Finite beam width in the field of a scanned laser line

Statement

A line source of absorbed power P′ per unit length moves at speed v along +x over the half-space z > 0. The solid has constant thermal conductivity k and heat capacity C per volume, absorbs at its surface, loses no heat there and does not melt. Let D = k/C and ℓ = 2D/v, and measure x and r = √(x² + z²) from the moving line. The steady temperature rise is

θ₀ = A exp(−x/ℓ) K₀(r/ℓ), A = P′/(πk),  (1)

where Kₙ denotes a modified Bessel function of the second kind. Far behind the line the surface rise tends to (P′/k)√(D/(πv|x|)).

The assumption examined is zero beam width. Spread the same power uniformly over the strip |x| < a, and put u = x/ℓ, b = a/ℓ. At a fixed surface point outside the strip, the rise for b → 0 is θ = θ₀[1 + ε + O(b⁴)], with

ε = (b²/6)[2 + (2 sgn u + 1/|u|) K₁(|u|)/K₀(|u|)].  (2)

Far behind, ε approaches a²/(8x²). At the beam centre, where (1) diverges, the surface rise is finite:

θ(0) = A[K₀(b) cosh b + K₁(b) sinh b].  (3)

For b ≪ 1 this becomes A[ln(2/b) + 1 − γ], with γ Euler's constant.

Where the assumption enters

In the moving frame,

∂²θ/∂x² + ∂²θ/∂z² + (2/ℓ) ∂θ/∂x = 0,

with −k ∂θ/∂z = q(x) at z = 0, where q is the absorbed flux. Substituting θ = exp(−x/ℓ)φ gives ∇²φ = φ/ℓ². Zero width means q = P′δ(x), which admits the decaying radial solution φ = A K₀(r/ℓ). Its heat flow through a vanishing half-circle around the line is πkA. Equating this to P′ gives (1), and K₀(s) ≈ √(π/(2s)) exp(−s) at large s gives the tail.

Proof of the correction

The problem is linear, so the strip is a superposition of lines. On the surface, with f(u) = exp(−u)K₀(|u|),

θ = (A/(2b)) ∫ f(u + t) dt, from t = −b to b.  (4)

For |u| > b, expand f in t. Odd powers cancel and t² averages to b²/3, so θ = A[f + b²f″/6 + O(b⁴)]. The relations K₀′(s) = −K₁(s) and K₁′(s) = −K₀(s) − K₁(s)/s give

f″ = exp(−u)[2K₀(|u|) + (2 sgn u + 1/|u|)K₁(|u|)],

which proves (2). For u = −s with s ≫ 1, K₁/K₀ = 1 + 1/(2s) − 1/(8s²) + …, so the bracket in (2) reduces to 3/(4s²) and ε to a²/(8x²).

The same relations show that

G(u) = exp(−u)[uK₀(|u|) − |u|K₁(|u|)]

has derivative f. It is continuous at u = 0, where it equals −1. Hence, for any u and b,

θ = A[G(u + b) − G(u − b)]/(2b).  (5)

Setting u = 0 gives (3). Its small-b form follows from K₀(b) ≈ ln(2/b) − γ and K₁(b) ≈ 1/b.

Size for germanium

A diode-laser line scans germanium at 200 mm/s. Take k = 58 W/(m K) (compiled value, Ioffe Institute). The model assumes C = 1.7 J/(cm³ K), a = 0.05 mm and P′ = 20 W/mm, and the following figures are the model's: D = 34.1 mm²/s, ℓ = 0.341 mm, b = 0.147 and A = 110 K.

x/a | θ₀ from (1), K | ε from (2), % | θ/θ₀ − 1 from (5), %
+2 | 114 | 5.08 | 5.46
−2 | 205 | 1.85 | 2.03
−5 | 143 | 0.360 | 0.365
−20 | 77.4 | 0.0275 | 0.0275

At each of these points the first correction matches the full change to within a fifth. At the centre, (3) gives 335 K and its logarithmic form 333 K. The width thus sets the temperature under the beam, yet changes the rise at x = −5a by less than one percent.

The effect of the width dies away behind the beam, where it approaches a²/(8x²), but ahead of the beam it levels off above one percent. The curves show the full change θ/θ₀ − 1 from (5) and the first correction ε from (2) against the distance |x|/a outside the strip, for b = 0.147. On both sides ε falls short near the edge of the strip and merges with the full result within a few half-widths.

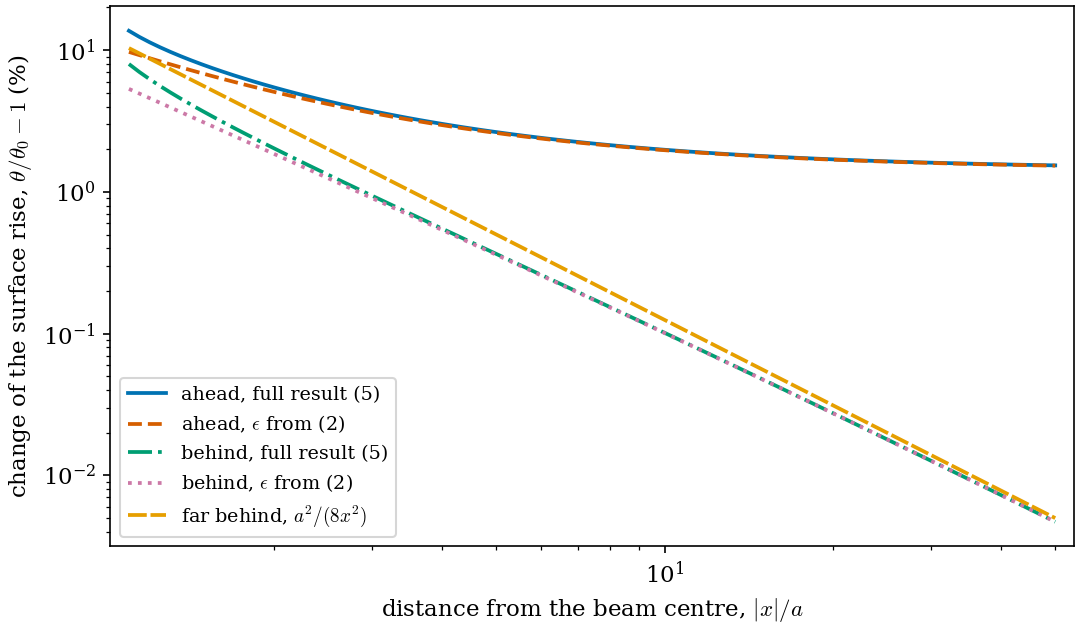

